\section{Purge limit on hydrogen recycling in a silicon epitaxy loop}
\label{app:purge}

\subsection{Model and result}

A silicon epitaxy reactor returns its exhaust hydrogen to its inlet. Nitrogen enters with the make-up gas and accumulates until a purge carries it away as fast as it arrives, and the purge takes hydrogen with it. We ask in which direction, and by how much, the consumable fraction of the make-up hydrogen moves when one operating condition is changed. Four premises define the model.

\begin{enumerate}
\item Hydrogen is consumed at a net molar rate $C>0$ by the assumed reaction $\mathrm{SiHCl_3+H_2\to Si+3\,HCl}$. The precursor contains no nitrogen, and nitrogen does not react. A trap removes HCl and unreacted precursor but neither H$_2$ nor N$_2$. All flows and mole fractions count these last two gases alone.
\item The loop is well mixed and holds a fixed amount of gas $N$ with nitrogen fraction $x$.
\item The sole source of nitrogen is the make-up flow $F$, with nitrogen fraction $x_f$. The sole sink is the purge flow $P$, which leaves at the loop composition. We take $0<x_f<x<1$.
\item The state is steady.
\end{enumerate}

The recirculating flow is internal to the loop, so the nitrogen and hydrogen balances are
\begin{equation}
F x_f = P x, \qquad F(1-x_f) = C + P(1-x).
\label{eq:balance}
\end{equation}
Their sum is $F=C+P$. With $q=x_f/x$ the solution is
\begin{equation}
F=\frac{Cx}{x-x_f}=\frac{C}{1-q}, \qquad
P=\frac{Cx_f}{x-x_f}=\frac{Cq}{1-q}.
\label{eq:flows}
\end{equation}
The utilisation $U$ is the consumed fraction of the hydrogen in the make-up gas:
\begin{equation}
U=\frac{C}{F(1-x_f)}=\frac{x-x_f}{x(1-x_f)}=\frac{1-q}{1-x_f}.
\label{eq:U}
\end{equation}
In terms of the nitrogen-to-hydrogen ratios $r=x/(1-x)$ and $r_f=x_f/(1-x_f)$, the wasted fraction is
\begin{equation}
W=1-U=\frac{r_f}{r}.
\label{eq:W}
\end{equation}
Each mole of fresh hydrogen brings $r_f$ moles of nitrogen, and each mole of nitrogen leaves with $1/r$ moles of hydrogen. The slopes of the utilisation are
\begin{equation}
\frac{\partial U}{\partial x_f}=-\frac{1-x}{x(1-x_f)^2}<0, \qquad
\frac{\partial U}{\partial x}=\frac{x_f}{x^2(1-x_f)}>0.
\label{eq:slopes}
\end{equation}
Because $U$ rises with $x$, a specification $x\le x_a$ caps $U$ at the value of Eq.~\eqref{eq:U} for $x=x_a$. This cap is the purge limit. If the purge flow is prescribed in place of the composition, the same balances give
\begin{equation}
x=x_f\left(1+\frac{C}{P}\right), \qquad U=\frac{C}{(C+P)(1-x_f)}.
\label{eq:fixedP}
\end{equation}

\subsection{Reference state}

We assume a model loop with $x_f=20$~ppm, $x_a=100$~ppm, $C=4$~mmol/s and $N=10$~mol, where ppm denotes parts per million by mole. All numerical results belong to this model. Unless stated otherwise, the purge is regulated to hold $x=x_a$. The reference values, marked by a subscript 0, are $F_0=5.00$~mmol/s, $P_0=1.00$~mmol/s and $U_0=80.0\,\%$. Each change below starts from this state.

The predictions use the dilute estimate $U\approx1-q$, $W\approx q$. By Eq.~\eqref{eq:U} this estimate of $U$ is low by the relative amount $x_f$. In the reference state $q=1/5$: one fifth of the make-up gas is purged and four fifths are consumed.

\subsection{The make-up gas carries twice as much nitrogen}

\paragraph{Prediction.} Each mole of make-up gas brings twice the nitrogen, while each mole of purge removes as much as before. The purged share doubles to $2/5$, and $U$ falls to about $3/5$. The purge flow more than doubles, because the make-up flow must grow by a factor $4/3$ to supply the same consumption. Together these factors give $8/3$.

\paragraph{Calculation.} By Eq.~\eqref{eq:slopes}, $U$ initially loses 1.00 percentage points for each added ppm in the make-up gas. For the full step, Eqs.~\eqref{eq:flows} and \eqref{eq:U} give $U=60.0\,\%$ and
\begin{equation}
\frac{P}{P_0}=\frac{2(x_a-x_f)}{x_a-2x_f}=2.67,
\end{equation}
where $x_f$ is the reference value. As the make-up fraction approaches $x_a$, $U$ tends to zero and the required purge diverges. At or above $x_a$ no finite purge meets the specification, since Eq.~\eqref{eq:fixedP} gives $x>x_f$.

\subsection{The specification is tightened or relaxed}

\paragraph{Prediction.} The flows depend on the two compositions through $q$. Halving $x_a$ therefore acts on them as doubling $x_f$ does, and $U$ falls to about $3/5$. Doubling $x_a$ halves $q$ and raises $U$ to about $9/10$. The gain is half as large as the loss, because relaxation recovers half of the existing waste whereas tightening adds all of it again.

\paragraph{Calculation.} Halving the limit gives $U=60.0\,\%$ and $P/P_0=2.67$. Doubling it gives $U=90.0\,\%$ and $P/P_0=0.444$. From Eq.~\eqref{eq:U},
\begin{equation}
U(2x)-U(x)=\frac{x_f}{2x(1-x_f)},
\end{equation}
so each further doubling, as long as $2x<1$, gains half as much as the preceding one.

If both fractions are multiplied by a common factor $\lambda$, with $\lambda x_a<1$, the flows stay the same. For $\lambda>1$ the make-up gas then contains less hydrogen for the same consumption, and $U$ rises by the factor $(1-x_f)/(1-\lambda x_f)$. For $\lambda=1000$ it reaches $81.6\,\%$.

\subsection{The hydrogen consumption rises by half}

\paragraph{Prediction.} The answer depends on what is held fixed. With $x$ regulated, the balances are linear and homogeneous in $C$, $F$ and $P$, so all three scale by $3/2$ and $U$ does not move. With the purge flow fixed, more nitrogen enters and must leave in the same purge, so the loop becomes richer in it. The excess $x-x_f$ is proportional to $C$ and grows from $4x_f$ to $6x_f$. Then $q=1/7$, and $U$ rises to about $6/7$.

\paragraph{Calculation.} The regulated loop needs $P=1.50$~mmol/s and keeps $U=U_0$. At $P=P_0$, Eq.~\eqref{eq:fixedP} gives $x=140$~ppm and $U=85.7\,\%$. The utilisation exceeds the purge limit because the loop now violates its specification.

\subsection{Loop gas leaks outward}

\paragraph{Prediction.} A leak $L$ at the loop composition enters the balances as a purge does, so $P$ now denotes valve flow plus leak. For $L\le P_0$ the regulator closes the valve by the same amount, and nothing else changes. For $L>P_0$ the valve is shut and the loop loses more gas than the specification requires, so both $x$ and $U$ fall. With $L=2P_0$, one mole leaves for every two consumed, and $U$ is about $2/3$.

\paragraph{Calculation.} An assumed leak of 0.5~mmol/s leaves a valve flow of 0.50~mmol/s and $U=U_0$. For an assumed leak of 2~mmol/s, Eq.~\eqref{eq:fixedP} with $P=L$ gives $x=60$~ppm and $U=66.7\,\%$. At given $x_f$, a fall in the steady nitrogen fraction thus signals a loss of utilisation.

\subsection{Nitrogen leaks inward}

We relax the third premise by adding a source $S$ of pure nitrogen. We assume $S=F_0x_f$, equal to the nitrogen flow that the reference make-up gas delivers.

\paragraph{Prediction.} Removing the added nitrogen takes a further purge $P_0$. The make-up gas that replaces this purge brings one fifth as much nitrogen again, which calls for more purge, and so on. The extra purge is about $P_0(1+1/5+1/5^2+\cdots)=5P_0/4$, so the purge grows by a factor of about $9/4$. Since $P_0=F_0/5$, the make-up flow grows by about one quarter, and $U$ falls to about $4/5$ of its reference value.

\paragraph{Calculation.} The nitrogen balance becomes $Fx_f+S=Px$, and the hydrogen balance is unchanged. Their solution is
\begin{equation}
F=\frac{Cx+S(1-x)}{x-x_f}, \qquad P=\frac{Cx_f+S(1-x_f)}{x-x_f}.
\end{equation}
At the reference compositions this gives
\begin{equation}
U=\frac{U_0}{1+S/(rC)}.
\label{eq:source}
\end{equation}
The assumed source equals $P_0x$, so $S/(rC)=P_0(1-x)/C=(1-U_0)/U_0$. Hence
\begin{equation}
U=U_0^2=64.0\,\%, \qquad \frac{P}{P_0}=1+\frac{1}{U_0}=2.25.
\end{equation}
The loss is smaller than for doubled $x_f$, although both changes double the nitrogen input at the reference make-up flow, because $S$ does not grow with $F$. By Eq.~\eqref{eq:source}, a fixed source also makes $U$ depend on the consumption: halving $C$ at this $S$ lowers $U$ further to $53.3\,\%$.

\subsection{The purge is enriched in nitrogen}

We relax the third premise in another way. A separator discharges gas whose nitrogen-to-hydrogen ratio is $\beta r$ and returns the rest of its feed to the loop. We assume $\beta=5$.

\paragraph{Prediction.} Each mole of nitrogen now leaves with $1/\beta$ as much hydrogen. The waste falls from about $1/5$ to about $1/25$. The ratio of purge to consumption falls from $1/4$ to about $1/24$, that is, to about one sixth of its reference value.

\paragraph{Calculation.} The nitrogen fraction $y$ of the discharged gas replaces $x$ in Eqs.~\eqref{eq:balance}--\eqref{eq:W}, so that
\begin{equation}
y=\frac{\beta x}{1+(\beta-1)x}, \qquad U=1-\frac{r_f}{\beta r}.
\end{equation}
The results are $y=499.8$~ppm, $U=96.0\,\%$ and $P/P_0=0.167$, with the loop still at $x_a$. Purifying the make-up gas so that $r_f$ falls by the factor $\beta$ gives the same utilisation.

\subsection{The purge is made intermittent}

We replace the fourth premise by periodic operation. The purge stays shut, with $F=C$, until $x$ reaches $x_a$. The excess $x-x_f$ is then cut instantaneously by a fraction $\phi$, assumed to be 0.5, in one of two ways. Either the fraction $\phi$ of the inventory is vented and afterwards replaced by make-up gas, or make-up gas is flushed through the well-mixed loop at constant $N$. Utilisation now refers to a whole cycle.

\paragraph{Prediction.} Over a cycle, all the nitrogen supplied must leave, and it leaves at $x\le x_a$. By the argument following Eq.~\eqref{eq:W}, no such cycle can exceed the purge limit. Venting before refilling discharges all the gas at $x_a$ and should leave $U$ unchanged. Flushing dilutes the gas while it is being discharged: the excess falls from $4x_f$ to $2x_f$ and averages about $3x_f$. The mean purge should then grow by a factor of about $4/3$, and $U$ should fall to about $3/4$.

\paragraph{Calculation.} With the purge shut, $N\,dx/dt=Cx_f$. Restoring the excess $\phi(x_a-x_f)$ takes the period
\begin{equation}
T=\frac{\phi N(x_a-x_f)}{Cx_f}=\frac{\phi N}{P_0}=5000~\mathrm{s}.
\end{equation}
Venting discharges $\phi N$ per cycle, so the mean purge is $P_0$ and $U=U_0$. During a flush, passing an amount $dn$ changes the composition according to $N\,dx=-(x-x_f)\,dn$. The excess decays as $e^{-n/N}$, and the required amount is $n=-N\ln(1-\phi)$. The mean purge $\bar P=n/T$ and the mean make-up flow $C+\bar P$ give
\begin{equation}
\frac{\bar P}{P_0}=\frac{-\ln(1-\phi)}{\phi}=1.39, \qquad
U=\frac{C}{(C+\bar P)(1-x_f)}=74.3\,\%.
\end{equation}
The inventory cancels from both expressions. Doubling $N$ doubles the period and leaves the utilisation of either cycle unchanged.

\subsection{Comparison of the responses}

Table~\ref{tab:response} collects the results. In every case without an added nitrogen source, the wasted fraction equals $r_f$ divided by the nitrogen-to-hydrogen ratio of all the gas discharged. Under that condition, a change raises the utilisation if it lowers $r_f$ relative to the discharged ratio, and it has no effect if it leaves their quotient the same.

Compared with the purge limit of Eq.~\eqref{eq:U}, the enriched purge gives a higher utilisation at every specification $x_a$ plotted, whereas the flush gives a lower one and the nitrogen source a lower one still. The curves hold $x_f=20$~ppm, $C=4$~mmol/s, $\beta=5$ and $\phi=0.5$ fixed, with $S=F_0x_f$ kept at its value for the reference state. All four approach full utilisation as the specification is relaxed, but as $x_a$ falls to $x_f$ only the enriched purge keeps $U$ from vanishing.

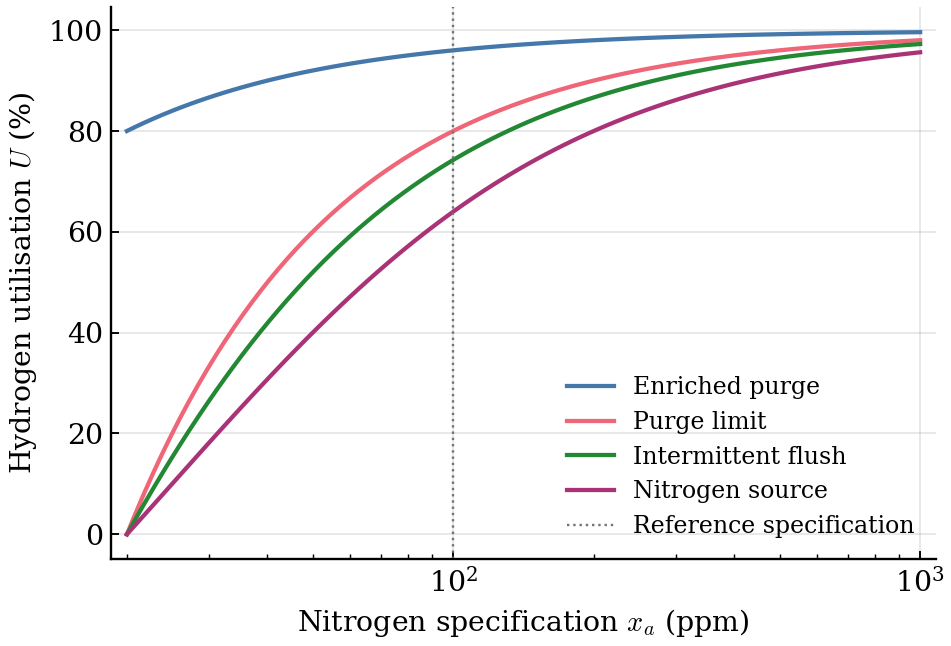

\begin{table}[htbp]
\centering
\caption{Response of the model loop. The purge $P$ includes outward leaks. For the two cycles, $x$ is the peak value and $P$ the time average.}
\label{tab:response}
\begin{tabular}{lccc}
\hline
Change & $x$ (ppm) & $P/P_0$ & $U$ (\%) \\
\hline
None & 100 & 1 & 80.0 \\
$x_f$ doubled & 100 & 2.67 & 60.0 \\
$x_a$ halved & 50 & 2.67 & 60.0 \\
$x_a$ doubled & 200 & 0.444 & 90.0 \\
$C$ raised by half, $x$ regulated & 100 & 1.50 & 80.0 \\
$C$ raised by half, $P$ fixed & 140 & 1 & 85.7 \\
Outward leak, $L\le P_0$ & 100 & 1 & 80.0 \\
Outward leak, $L=2P_0$ & 60 & 2.00 & 66.7 \\
Nitrogen source, $S=F_0x_f$ & 100 & 2.25 & 64.0 \\
Enriched purge, $\beta=5$ & 100 & 0.167 & 96.0 \\
Vent, then refill & 100 & 1 & 80.0 \\
Flush & 100 & 1.39 & 74.3 \\
\hline
\end{tabular}
\end{table}